# Clear time of a non-uniform deposit from two numbers

## The statement and its terms

**On the claim.** A well-mixed chamber receives fluorine atoms at a constant rate $G$. It loses them through a conductance $L$ and by reaction, at velocity $k$, with a deposit on its wall. If $k$ is the same over the whole deposit and the atoms stored in the gas are left out of the balance, the deposit is gone at

$$t_{\rm end}=\frac{\nu N}{G}\left(V+\frac{L\,h_{\max}}{k}\right).\tag{1}$$

The thickness map enters through two numbers, the film volume $V$ and the greatest thickness $h_{\max}$.

**On "well mixed".** One number density $n(t)$ of F atoms holds throughout the chamber volume $\Omega$ and at every point of the wall. The supply $G$ counts atoms per unit time. Removal that does not etch is written $Ln$, with a constant $L>0$ of dimension volume per time. Pumping, and first-order recombination on surfaces whose state does not change, add up in $L$.

**On $k$, $\nu$ and $N$.** The velocity $k$ is defined by the atoms consumed: covered wall takes up $kn$ atoms per unit area and time. The film holds $N$ formula units per unit volume, pores included in that volume, and each unit consumes $\nu$ atoms. Removing a unit volume of film therefore costs $\nu N$ atoms, and the thickness $h$ at wall position $\mathbf r$ obeys

$$\frac{\partial h}{\partial t}=-\frac{k\,n}{\nu N}\qquad\text{while } h>0.\tag{2}$$

Once zero, it stays zero. The film is taken to recede along the wall normal, with a reacting area equal to the wall area it covers, and without undercutting, flaking or redeposition.

**On the map and on "clear".** The initial thickness $h_0(\mathbf r)\ge 0$ is a bounded, piecewise continuous function on a wall of area $A_0$. Its volume is $V=\int h_0\,dA$. The thickness $h_{\max}$ is the lowest level that $h_0$ exceeds on no patch of non-zero area, and maxima of other maps are meant in the same sense. The chamber is clear when the covered area $A$ has fallen to zero.

**On the gas balance.** Supply, loss and etching together give

$$\Omega\,\frac{dn}{dt}=G-Ln-kAn.\tag{3}$$

Equations (2) and (3) are coupled in both directions: the density sets the etch rate, and the etching changes the area that consumes the atoms.

## First derivation: follow the etch front

**Why one depth describes the whole wall.** The right side of (2) contains no position. Every point that is still covered has therefore lost the same depth $x(t)$, and

$$h(\mathbf r,t)=\max\{h_0(\mathbf r)-x(t),\,0\},\qquad \frac{dx}{dt}=\frac{k\,n}{\nu N},\qquad x(0)=0.\tag{4}$$

The clean ends when $x$ reaches $h_{\max}$.

**Where the map enters.** A point is covered at depth $x$ if its initial thickness exceeds $x$. With the step function $\Theta$, equal to 1 for positive argument and 0 otherwise, the covered area is

$$A(x)=\int\Theta\big(h_0(\mathbf r)-x\big)\,dA.\tag{5}$$

This function does not increase with $x$. It is at most $A_0$, positive below $h_{\max}$, and zero from $h_{\max}$ on. Rearranging the patches of film on the wall leaves it unchanged.

**The quasi-steady step.** This route takes as a premise that the density adjusts at once to the present area. The left side of (3) is then set to zero, which gives

$$n(x)=\frac{G}{L+kA(x)}.\tag{6}$$

As the covered area shrinks, the density rises towards $G/L$, and the film that remains is etched faster.

**Why time may be written as a function of depth.** Putting (6) into (4) gives

$$\frac{dx}{dt}=\frac{kG}{\nu N\,[L+kA(x)]}.$$

This rate is at least $kG/[\nu N(L+kA_0)]$, a positive constant. The depth thus increases strictly, reaches $h_{\max}$ in a finite time, and can serve as the independent variable. The reciprocal of the rate is linear in $A$, and its integral is

$$t(x)=\frac{\nu N}{G}\int_0^{x}\left[\frac{L}{k}+A(x')\right]dx'.\tag{7}$$

A plateau in the map makes $A$ jump, but a bounded monotonic function is integrable, so (7) covers stepped maps as well.

**Why the area integral is the volume.** Insert (5) and exchange the order of integration, as Tonelli's theorem allows for a non-negative integrand:

$$\int_0^{h_{\max}}A(x)\,dx=\int\left[\int_0^{h_{\max}}\Theta(h_0-x)\,dx\right]dA=\int h_0\,dA=V.\tag{8}$$

The inner integrand is 1 for $x<h_0$ and 0 beyond, so the inner integral is $h_0$. The left side of (8) sums the film in slices parallel to the wall, and the right side sums it in columns.

**The result.** Set $x=h_{\max}$ in (7). The constant term gives $Lh_{\max}/k$, the second term gives $V$ by (8), and their sum times $\nu N/G$ is (1). The shape of $A(x)$ governs the course of the clean, while its integral and the depth at which it vanishes fix the end.

## Second derivation: count the atoms

**Three destinations.** This route uses neither the area function (5) nor the quasi-steady density (6). Each atom supplied up to time $t$ has been lost through $L$, consumed by the film, or added to the gas. Define the exposure

$$\Phi(t)=\int_0^t n(t')\,dt'.$$

Since $L$ is constant, the number lost is $L\Phi$. By stoichiometry the number consumed is $\nu N$ times the volume $V_{\rm rem}(t)$ removed so far, whatever the order of removal. Conservation of atoms reads

$$Gt=L\,\Phi(t)+\nu N\,V_{\rm rem}(t)+\Omega\,[n(t)-n(0)].\tag{9}$$

**The film's share.** When the wall is clear, $V_{\rm rem}=V$. The film has then taken $\nu NV$ atoms, a number that contains neither $k$ nor $L$.

**The thickest point measures the exposure.** The loss term seems to require the whole history of $n$, but its integral can be read from the film. Integrating (2) at one fixed point gives $h=h_0-k\Phi/(\nu N)$ for as long as that point is covered. The point becomes bare when the exposure reaches

$$\Phi_{\rm clear}(\mathbf r)=\frac{\nu N\,h_0(\mathbf r)}{k}.\tag{10}$$

All points share the same $\Phi(t)$. The wall is therefore clear when $\Phi$ reaches the greatest of these thresholds, $\nu Nh_{\max}/k$. By then $L\nu Nh_{\max}/k$ atoms have been lost, however the density varied on the way.

**Why that exposure is reached.** Let the initial density lie between 0 and $G/L$. At $n=0$, equation (3) gives $dn/dt>0$, so the density cannot turn negative. Equation (3) also gives $\Omega\,dn/dt\le G-Ln$, so the density cannot rise above $G/L$. With these bounds and $V_{\rm rem}\le V$, equation (9) yields

$$L\Phi\ge Gt-\nu NV-\frac{\Omega G}{L}.$$

The exposure thus grows beyond every bound and passes each threshold in a finite time.

**The result.** Call the clear time with gas storage included $t_\Omega$. Inserting the film's share and the final exposure in (9) and dividing by $G$ gives

$$t_\Omega=\frac{\nu N}{G}\left(V+\frac{L\,h_{\max}}{k}\right)+\frac{\Omega\,[n(t_\Omega)-n(0)]}{G}.\tag{11}$$

The first term is (1). Both densities in the second term lie between 0 and $G/L$, so for every map

$$|t_\Omega-t_{\rm end}|\le\frac{\Omega}{L}.\tag{12}$$

Equation (1) follows in the limit $\Omega\to0$. For a chamber that starts without F atoms, the storage term is positive and (1) is a lower bound.

**What the two terms count.** The time $\nu NV/G$ supplies the atoms that etch, and the time $\nu NLh_{\max}/(kG)$ supplies those lost while the thickest point is etched through. Without storage, the fraction of the supply that etches is

$$\eta=\frac{V}{V+Lh_{\max}/k}.$$

Raising $k$ or lowering $L$ shortens the second time and leaves the first unchanged.

## What each route assumes

**The shared premises.** Both routes use one density for the whole chamber, consumption and loss of first order in that density, a film of uniform $\nu N$, and recession along the normal. They differ in the point at which the other premises enter.

| Premise | First route | Second route |
|---|---|---|
| No storage in the gas | imposed at the start, in (6) | imposed at the end, with the bound (12) |
| Uniform $k$ | needed to define the depth in (4) | needed to pick the greatest threshold in (10) |
| Constant $L$ | needed to evaluate (7) | needed to write the loss as $L\Phi$ |
| Constant $G$ | taken outside the integral in (7) | needed to write the supply as $Gt$ |

The first route pays for its quasi-steady premise and obtains the whole history, through (6) and (7). The second obtains the end time and a bound on the effect of that premise, without finding $n(t)$.

**The first route admits a loss that changes as the wall clears.** Suppose bare wall removes atoms at a recombination velocity $k_w$. Then $L$ in (6) and (7) becomes $L+k_w[A_0-A(x)]$. The integrand of (7) is still linear in $A$, and (8) gives

$$t_{\rm end}=\frac{\nu N}{G}\left[\left(1-\frac{k_w}{k}\right)V+\frac{(L+k_wA_0)\,h_{\max}}{k}\right].\tag{13}$$

The same two numbers describe the map, with altered coefficients.

**The second route admits a velocity that varies over the wall.** Let $k(\mathbf r)$ be constant in time and bounded below by a positive value. The count (9) does not contain $k$, and (10) holds point by point with the local velocity. Without storage,

$$t_{\rm end}=\frac{\nu N}{G}\left[V+L\,\max_{\mathbf r}\frac{h_0(\mathbf r)}{k(\mathbf r)}\right].\tag{14}$$

The last point to clear is the one with the greatest $h_0/k$, which need not be the thickest. A supply that varies in time is admitted too: $Gt$ in (9) becomes $\int_0^t G\,dt'$, so without storage the clean ends when the number of atoms supplied reaches $\nu N$ times the bracket in (14).

**Neither route can spare the common reaction order.** Replace the consumed flux $kn$ by $\kappa n^2$, with a constant $\kappa$, and keep the loss $Ln$. The thickest point now measures $\int n^2dt$, which does not fix the number of atoms lost. In the first route the balance $G=Ln+\kappa An^2$ gives

$$\frac1n=\frac{L+\sqrt{L^2+4\kappa GA}}{2G},\qquad \frac{G}{\kappa n^2}=A+\frac{L}{\kappa n}.$$

Integrating $dt=\nu N\,dx/(\kappa n^2)$ leads to

$$t_{\rm end}=\frac{\nu N}{G}\left[V+\frac{L}{2\kappa G}\int_0^{h_{\max}}\left(L+\sqrt{L^2+4\kappa GA(x)}\right)dx\right].\tag{15}$$

The integrand is no longer linear in $A$. Two maps below share $V$ and $h_{\max}$ and yet give different values of (15).

## A model SiCOH film with a cold-wall thick spot

**The film.** Take a model low-k film of formula $\mathrm{SiC}_a\mathrm{O}_b\mathrm{H}_c$, with assumed $a$ = 1, $b$ = 1.5, $c$ = 3 and an assumed $N$ = 10²² cm⁻³. The products are assumed to be SiF₄, CF₄, HF and O₂. Each silicon or carbon atom then takes four F atoms and each hydrogen atom one, so $\nu=4+4a+c$ = 11. All results in this section belong to the model.

**The chamber and the map.** The assumed chamber parameters are $G$ = 10²¹ s⁻¹, $L$ = 0.8 m³/s, $k$ = 2 m/s, $\Omega$ = 0.05 m³ and $A_0$ = 1.5 m². The wall carries an assumed base thickness $h_b$ = 400 nm. On a cold disc of radius $R$ and assumed area $A_s=\pi R^2$ = 0.03 m², the thickness rises to an assumed $h_{\max}$ = 2000 nm according to

$$h_0=h_b+(h_{\max}-h_b)\left(1-\frac{\rho^2}{R^2}\right),$$

where $\rho$ is the distance from the centre of the disc. Hence $A(x)=A_0$ below $h_b$, and $A(x)=A_s(h_{\max}-x)/(h_{\max}-h_b)$ from $h_b$ to $h_{\max}$. By (8), the volume is $V=A_0h_b+\tfrac12A_s(h_{\max}-h_b)$ = 0.624 cm³.

**With the wall at one temperature during the clean.** Let $k$ hold everywhere. The loss term is equivalent to a film volume $Lh_{\max}/k$ = 0.800 cm³. Equation (1) gives 68.6 s for the film and 88 s for the loss, in all $t_{\rm end}$ = 157 s, with $\eta$ = 0.438. By (12), gas storage changes this time by at most 0.0625 s. The same volume spread evenly over the wall would be 416 nm thick and would clear in 86.9 s.

**A different map with the same two numbers.** A slab of thickness $h_{\max}$ on an area $V/h_{\max}$ = 0.312 m², with bare wall elsewhere, is etched at constant density. It clears in 157 s, as the spotted film does. Under the second-order law, with the assumed choice $\kappa=kL/G$, equation (15) gives 202 s for the slab and 186 s for the spotted film. The reduction to two numbers thus fails for that law.

**What the fluorine density shows.** Return to first order and the spotted film. By (7), the base clears at $t_b=\nu Nh_b(A_0+L/k)/G$ = 83.6 s. At that moment the density (6) jumps from 0.211 to 0.930 of its final value $G/L$. A rule that stops the clean when the density reaches 0.9 of $G/L$ therefore stops it at $t_b$ and leaves 1600 nm at the centre of the spot. This remainder is 3.8 % of the film volume, but its removal takes 47 % of the full clear time.

The etched depth $x$ runs from zero to $h_{\max}$ in the plot, which shows the time (7) needed to reach it for the spotted film and for the slab, at the same $G$, $L$ and $k$. The spotted film falls behind while its base covers the whole wall and catches up once only the disc is left, so both curves end at 157 s. The loss term is the same straight line for both maps, and the gap above it, the time that supplies the atoms that etch, grows along different paths to the same $\nu NV/G$ = 68.6 s.

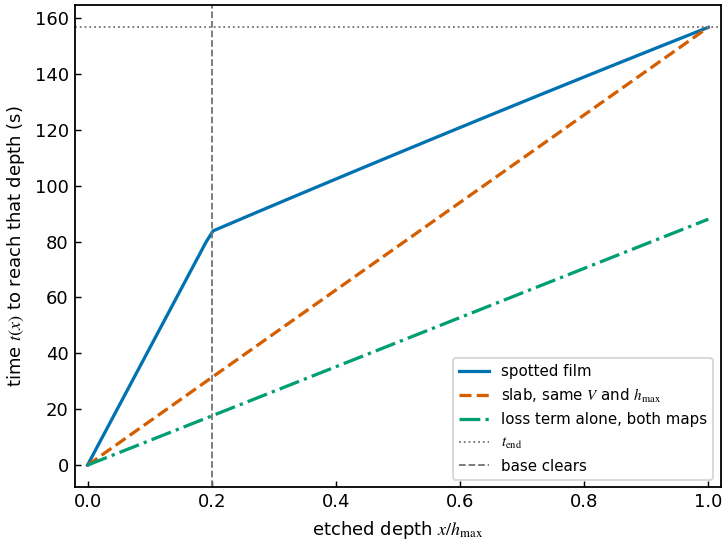

**With the spot still cold during the clean.** Assume an Arrhenius law with activation energy $E_a$ = 0.15 eV, a wall at an assumed $T_w$ = 350 K where the velocity is $k$, and the whole disc at an assumed $T_c$ = 300 K. With the Boltzmann constant $k_B$, the velocity on the disc is

$$k_c=k\exp\left[-\frac{E_a}{k_B}\left(\frac1{T_c}-\frac1{T_w}\right)\right],$$

or 0.873 m/s. The centre of the disc has both the greatest thickness and the lowest velocity, so the maximum in (14) is $h_{\max}/k_c$. The film term stays at 68.6 s, the loss term grows to 202 s, and the chamber clears at 270 s. For this map, (1) holds with $k$ taken at the cold spot.